Problem: lone-pair distortion in a model of PbO with a deep 6s level

I describe one Pb(II) site by three real, orthonormal orbitals: the cation 6s orbital s, a combination O of 2p orbitals on the oxygen neighbours, and the cation 6p orbital p that points along the cation displacement u. At u = 0 the site is a centre of inversion, with s and O even and p odd. I take the sites as independent and u as a static classical coordinate at zero temperature, and I add one-electron energies. Four electrons fill the bonding and antibonding combinations of s and O.

The displacement couples the antibonding state A to the empty p through a matrix element gu. All other changes of energy, including that of the bonding pair, are represented by Ku²/2. Energies are measured from the level of O.

All data are assumed parameters, so the results belong to the model:

Depth of the 6s level below O: δ = 6 eV
Height of the p level above O: εp = 4 eV
Matrix element between s and O: V = 3 eV
Linear coupling: g = 2 eV/Å
Stiffness: K = 5 eV/Å²

For comparison I take an SnO-like site with a shallower s level, assumed at δ = 4 eV. I hold εp, V, g and K fixed whenever δ changes.

(a) Find the gap D between A and p at the symmetric site.
(b) Derive the condition for distortion and apply it.
(c) Find the displacement, the energy gained and the asymmetry of the cation's electron density.
(d) How deep must the s level lie for the symmetric site to be stable?

Solution

(a) The gap

In the basis (s, O) the Hamiltonian has diagonal elements −δ and 0 and off-diagonal element V. Its eigenvalues y obey y(y + δ) = V². The upper root is the antibonding level,

εA = [√(δ² + 4V²) − δ]/2.

The amplitudes of s and O in this state are in the ratio εA : V, so its s weight is

w = εA²/(εA² + V²).

The gap is D = εp − εA. Differentiation gives dD/dδ = w > 0: deepening the s level pulls A down and widens the gap. For the PbO model,

εA = 1.243 eV, w = 0.146,
D = 4 eV − 1.243 eV = 2.757 eV.

(b) The threshold

Measured from their midpoint, A and p lie at −D/2 and +D/2. With the coupling gu the eigenvalues become ±Ω/2, where Ω = √(D² + 4g²u²). Two electrons occupy the lower one, so the energy relative to the symmetric site is

E(u) = Ku²/2 − 2[√(D²/4 + g²u²) − D/2] = Ku²/2 − (Ω − D).

Its slope and its curvature at the origin are

dE/du = u(K − 4g²/Ω), E″(0) = K − 4g²/D.

The symmetric site is therefore unstable if

K < 4g²/D, or equivalently D < Dc = 4g²/K.

Since Ω grows with |u|, the bracket in dE/du grows too. For D ≥ Dc it is positive at every u ≠ 0, and u = 0 is the single minimum. With the data,

Dc = 4 × (2 eV/Å)²/(5 eV/Å²) = 3.20 eV,
E″(0) = 5 eV/Å² − 5.80 eV/Å² = −0.80 eV/Å².

The curvature is negative, so the model Pb(II) site distorts.

(c) The distorted site

For D < Dc the bracket vanishes at Ω = Dc. The level separation at the minimum thus equals Dc, whatever the value of δ in this range. Solving D² + 4g²u² = Dc² gives two equivalent minima ±u₀, with

u₀² = 4g²/K² − D²/(4g²) = (Dc/K)(1 − x²), where x = D/Dc.

The energy gained per site is

W = −E(u₀) = (Dc − D) − Dc(1 − x²)/2 = (Dc − D)²/(2Dc).

For the PbO model x = 0.8617, and

u₀ = √[(3.20 eV)/(5 eV/Å²) × 0.258] = 0.406 Å,
W = (0.443 eV)²/(2 × 3.20 eV) = 30.6 meV.

The occupied state is ψ = cos θ A − sin θ p, with sin 2θ = 2gu/Ω. At +u₀ this gives sin 2θ = √(1 − x²). I choose the phase of A so that it contains s with amplitude +√w. The density 2ψ² of the pair then contains the cross term −L s(r)p(r), with

L = 2√w sin 2θ = 2√[w(1 − x²)].

The product of s and p is odd under inversion, so this term moves charge from one side of the cation to the other. I take L as the measure of the lone-pair lobe. The same formulas give for the two sites:

Quantity | SnO-like site | PbO model
δ (eV) | 4 | 6
w | 0.223 | 0.146
D (eV) | 2.39 | 2.76
4g²/D (eV/Å²) | 6.68 | 5.80
u₀ (Å) | 0.531 | 0.406
W (meV) | 101 | 30.6
L | 0.626 | 0.388

The deeper level reduces the displacement to 76% and the energy gain to 30% of the SnO-like values. The lobe weakens through both of its factors: A has less s weight, and the mixing with p is smaller.

(d) The critical depth

At threshold D = Dc, so the antibonding level lies at εA = εp − Dc = 0.800 eV. As δ rises from zero to infinity, εA falls monotonically from V to zero. A threshold at positive δ therefore exists if 0 < εp − Dc < V, which the data satisfy. From εA(εA + δ) = V²,

δc = V²/(εp − Dc) − (εp − Dc)
= (3 eV)²/(0.800 eV) − 0.800 eV = 10.45 eV.

The symmetric site is stable for δ ≥ δc. The 6s level of the PbO model would have to sink by a further 4.45 eV to remove the distortion.

How does the distortion fade as the s level sinks? The plot shows u₀ against δ with εp, V, g and K held at their assumed values: the displacement falls gradually from 0.531 Å at the SnO-like site to 0.406 Å in the PbO model, then ever more steeply as the gap D approaches Dc. It reaches zero with a vertical tangent at δc = 10.45 eV, and for any deeper level the site stays symmetric.

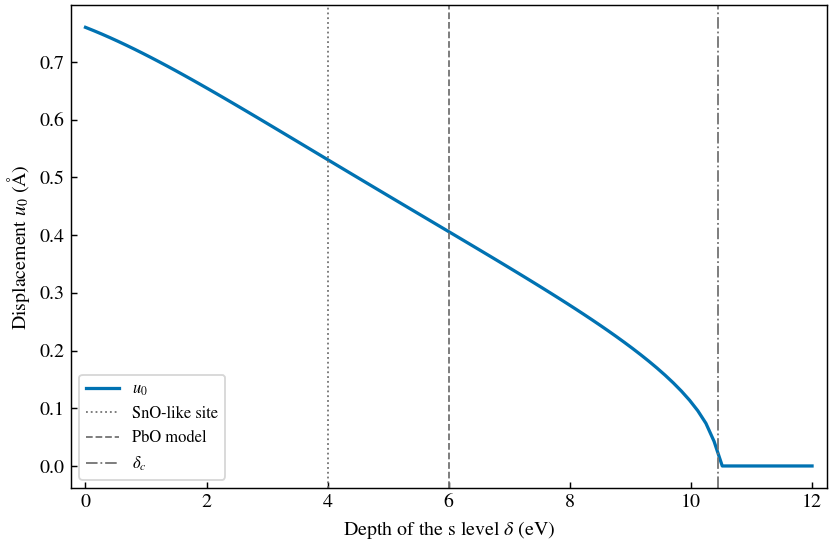

